# Bitline development time and the leakage limit on rows per bitline

A static memory cell is read by letting it discharge one line of a precharged bitline pair. A sense amplifier can decide once the voltage difference between the two lines has reached a required value $\Delta V$. More rows on the pair lengthen this time in two ways: each cell adds capacitance, and each unselected cell can leak charge from the line that should stay high. For the least favourable stored data the result is

$$t=\frac{(Nc+C_0)\,\Delta V}{I_r-(N-1)I_\text{off}},\qquad N<1+\frac{I_r}{I_\text{off}} .$$

## Premises and conventions

The bitline $B$ is the line that the selected cell discharges, and $\bar B$ is its complement. Their voltages to ground are $V$ and $\bar V$. The signal is $u=\bar V-V$, so a correct read has $u>0$. All currents $I_r$ and $I_\text{off}$ are positive magnitudes.

1. The pair serves $N$ cells, one per row. Each cell adds a capacitance $c$ to each line, and the periphery adds a fixed $C_0$ to each line. All capacitances are constant and go to fixed potentials, with no coupling between the lines. Each line therefore has $C=Nc+C_0$.
2. At time $t=0$ both lines are at the supply voltage $V_{DD}$, the precharge devices are off, and the selected wordline is fully on.
3. The selected cell stores 0 on the side of $B$ and draws a constant current $I_r$ from $B$, as long as $V$ has fallen by no more than a voltage $V_m$.
4. The selected cell stores 1 on the side of $\bar B$. The current it could supply to $\bar B$ is set to zero. Such a current would raise $\bar V$ and hence $u$, so leaving it out cannot make the calculated time too short.
5. Each of the $N-1$ unselected cells draws a constant $I_\text{off}$ from the line on whose side it stores 0, and no current from the other line. The section on the threshold voltage derives this from a transistor law.
6. There are no other currents, and wire resistance is zero.

## Step 1: the signal current for arbitrary data

Let $m$ of the unselected cells store 0 on the side of $\bar B$. The other $N-1-m$ store 0 on the side of $B$. Conservation of charge on each line gives

$$C\frac{dV}{dt}=-I_r-(N-1-m)I_\text{off},\qquad C\frac{d\bar V}{dt}=-m\,I_\text{off}.$$

Subtracting the first equation from the second gives

$$C\frac{du}{dt}=I_r+(N-1-2m)\,I_\text{off}. \tag{1}$$

A cell that leaks from $B$ helps the read, and one that leaks from $\bar B$ opposes it. Moving one cell from the first group to the second lowers the signal current by $2I_\text{off}$.

## Step 2: the worst data pattern

The right side of (1) falls as $m$ rises, so its minimum lies at the largest possible value, $m=N-1$. Every unselected cell then stores the opposite of the selected cell, and all of them leak from $\bar B$:

$$C\frac{du}{dt}=I_r-(N-1)I_\text{off}. \tag{2}$$

The most favourable pattern is $m=0$, with signal current $I_r+(N-1)I_\text{off}$.

## Step 3: the development time

The right side of (2) is constant and $u(0)=0$. Integration from 0 to $t$ gives

$$u(t)=\frac{I_r-(N-1)I_\text{off}}{C}\,t .$$

If the numerator is positive, $u$ reaches $\Delta V$ at

$$t=\frac{(Nc+C_0)\,\Delta V}{I_r-(N-1)I_\text{off}}. \tag{3}$$

With the leakage ratio $\lambda=(N-1)I_\text{off}/I_r$ this reads

$$t=\frac{t_0}{1-\lambda},\qquad t_0=\frac{(Nc+C_0)\,\Delta V}{I_r}.$$

Here $t_0$ is the time without leakage, and $1/(1-\lambda)$ is the factor by which leakage lengthens it.

## Step 4: the leakage limit

A signal of the correct sign requires a positive signal current in (2):

$$(N-1)I_\text{off}<I_r\quad\Longleftrightarrow\quad N<1+\frac{I_r}{I_\text{off}}. \tag{4}$$

At equality both lines fall at the same rate and $u$ stays at zero. Above it, $\bar B$ falls faster and the signal has the wrong sign. Waiting longer cures neither case within the premises. The capacitances do not enter (4), because they scale both rates equally.

Below the limit, treat $N$ as continuous and differentiate (3). The quotient rule gives the numerator

$$c\,[I_r-(N-1)I_\text{off}]+I_\text{off}(Nc+C_0)=c\,(I_r+I_\text{off})+C_0I_\text{off},$$

in which the terms with $N$ cancel. Hence

$$\frac{dt}{dN}=\Delta V\,\frac{c\,(I_r+I_\text{off})+C_0I_\text{off}}{[I_r-(N-1)I_\text{off}]^2}>0 .$$

Each added row lengthens the read, and the cost per row grows as the limit is approached.

## Step 5: rows allowed by a time budget

Suppose the signal must be ready within a time $\tau$. Under condition (4) the denominator of (3) is positive, so $t\le\tau$ may be multiplied by it:

$$(Nc+C_0)\,\Delta V\le\tau\,(I_r+I_\text{off}-N I_\text{off}).$$

Collecting the terms in $N$ gives

$$N\le N_\tau=\frac{\tau\,(I_r+I_\text{off})-C_0\,\Delta V}{c\,\Delta V+\tau I_\text{off}}. \tag{5}$$

The distance from the leakage limit is

$$1+\frac{I_r}{I_\text{off}}-N_\tau=\frac{\Delta V\,[\,c\,(1+I_r/I_\text{off})+C_0\,]}{c\,\Delta V+\tau I_\text{off}}>0 .$$

A finite time budget is thus stricter than (4). For $\tau\to\infty$ the distance vanishes and (5) turns into the leakage limit.

## Step 6: the voltage range of the constant currents

When the signal is ready, $B$ has fallen by

$$\frac{I_r t}{C}=\frac{\Delta V}{1-\lambda}, \tag{6}$$

and $\bar B$ has fallen by $\lambda\,\Delta V/(1-\lambda)$. The difference is $\Delta V$, as required. Leakage makes the selected cell pull $B$ down by more than $\Delta V$.

Premise 3 allows a fall of at most $V_m$, where $V_m>\Delta V$. Setting (6) to at most $V_m$ gives $\lambda\le1-\Delta V/V_m$, or

$$N\le1+\frac{I_r}{I_\text{off}}\left(1-\frac{\Delta V}{V_m}\right). \tag{7}$$

Equation (3) follows from the premises for row counts that satisfy (7).

## Step 7: how the threshold voltage enters

Take the access devices as n-channel transistors that obey the weak-inversion law without drain-induced barrier lowering. With voltages measured from a grounded body, the current from terminal D to terminal S is

$$I=I_S\,e^{(V_G-V_T)/(n\varphi)}\left(e^{-V_S/\varphi}-e^{-V_D/\varphi}\right),\qquad \varphi=\frac{k_BT}{q}.$$

Here $V_T$ is the threshold voltage, $n$ the slope factor and $I_S$ a current prefactor. An unselected cell has $V_G=0$. Define

$$I_\text{off}=I_S\,e^{-V_T/(n\varphi)}. \tag{8}$$

In the worst pattern, each unselected cell has a node at 0 facing $\bar B$ and a node at $V_{DD}$ facing $B$. It draws $I_\text{off}(1-e^{-\bar V/\varphi})$ from $\bar B$ and supplies $I_\text{off}(e^{-V/\varphi}-e^{-V_{DD}/\varphi})$ to $B$. Both currents reduce the signal current, by the sum

$$I_\text{off}(1+\delta),\qquad \delta=e^{-V/\varphi}-e^{-\bar V/\varphi}-e^{-V_{DD}/\varphi}.$$

While both line voltages lie between $V_{DD}-V_m$ and $V_{DD}$, each of the first two exponentials is at most $\varepsilon=e^{-(V_{DD}-V_m)/\varphi}$ and at least $e^{-V_{DD}/\varphi}$. Therefore $|\delta|\le\varepsilon$. Premise 5 replaces $1+\delta$ by 1, with a relative error in the leakage term no larger than $\varepsilon$.

Inserting (8) into (4) and taking the logarithm turns the row limit into a threshold limit:

$$V_T>n\varphi\,\ln\frac{(N-1)I_S}{I_r}, \tag{9}$$

where $I_r$ is the read current of the cell with that threshold. At fixed $I_r$, multiplying $N-1$ by a given factor raises the required threshold by $n\varphi$ times the logarithm of that factor.

## Numerical illustration: 1024 rows

The example is a model bitline pair. The operating conditions are given, and the cell and line parameters are assumed.

| Quantity | Value | Status |
|---|---|---|
| Rows $N$ | 1024 | given |
| Supply $V_{DD}$ | 0.8 V | given |
| Temperature $T$ | 398 K | given |
| Required signal $\Delta V$ | 100 mV | given |
| Time budget $\tau$ | 0.8 ns | given |
| Capacitance per cell $c$ | 0.1 fF | assumed |
| Fixed load $C_0$ | 20 fF | assumed |
| Read current $I_r$ | 20 µA | assumed |
| Current prefactor $I_S$ | 1 µA | assumed |
| Slope factor $n$ | 1.4 | assumed |
| Threshold $V_T$ at $T$ | 0.35 V | assumed |
| Constant-current range $V_m$ | 0.2 V | assumed |

**Leakage.** The thermal voltage is $\varphi=$ 34.3 mV, and (8) gives $I_\text{off}=$ 0.683 nA per cell. The 1023 unselected cells together draw 0.699 µA from $\bar B$. The leakage ratio is $\lambda=$ 0.0349, and the bound on the relative error of the leakage term is $\varepsilon=$ 2.5 × 10⁻⁸.

**Time.** Each line has $C=$ 122 fF. Without leakage the signal would take $t_0=$ 0.612 ns. With the worst data pattern, (3) gives

$$t=\text{0.634}\ \text{ns},$$

which is within the time budget. The most favourable pattern takes 0.591 ns. At the worst-case time, $B$ has fallen by 104 mV and $\bar B$ by 3.62 mV, both within $V_m$.

**Row limits.** The leakage limit (4) is $N<$ 2.93 × 10⁴, and the constant-current condition (7) is $N\le$ 1.46 × 10⁴. The time budget (5) allows at most 1327 rows and is the strictest of the three. For this model pair, 1024 rows satisfy all of them.

**Threshold limit.** With the read current held at its assumed value, (9) requires $V_T>$ 0.189 V for 1024 rows. The assumed threshold lies 161 mV above this limit.

The leakage limit (4), the constant-current condition (7) and the time budget (5) are compared here as functions of $V_T$, with the read current held at 20 µA and all other parameters at their values in the table. At low thresholds the constant-current condition is the strictest of the three, and the allowed number of rows rises steeply with $V_T$. At higher thresholds the time budget takes over and levels off, so a further increase in $V_T$ gains few rows.

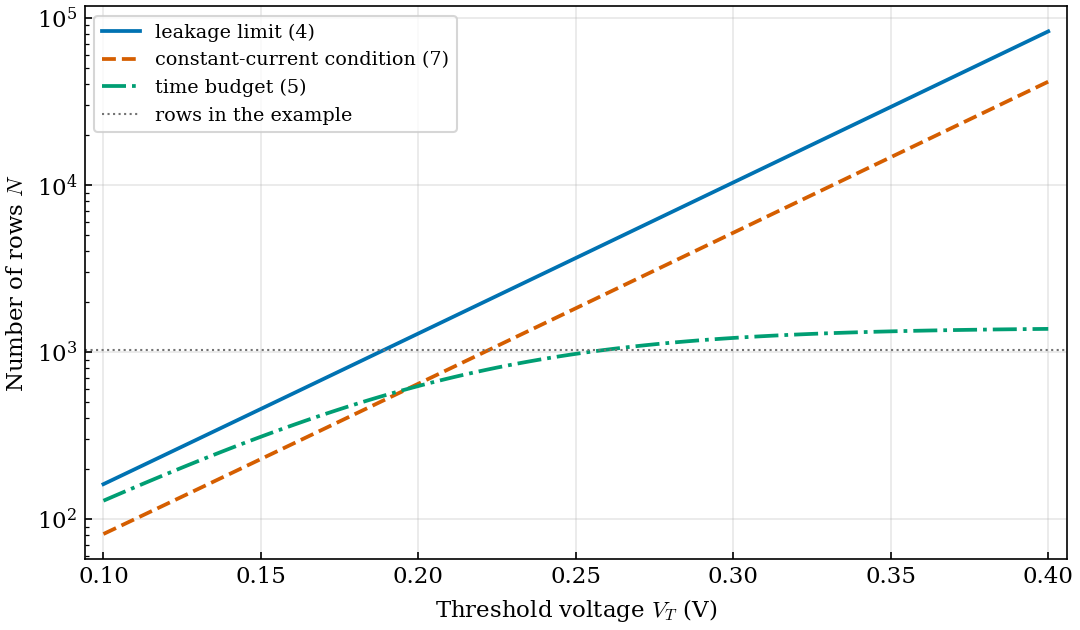

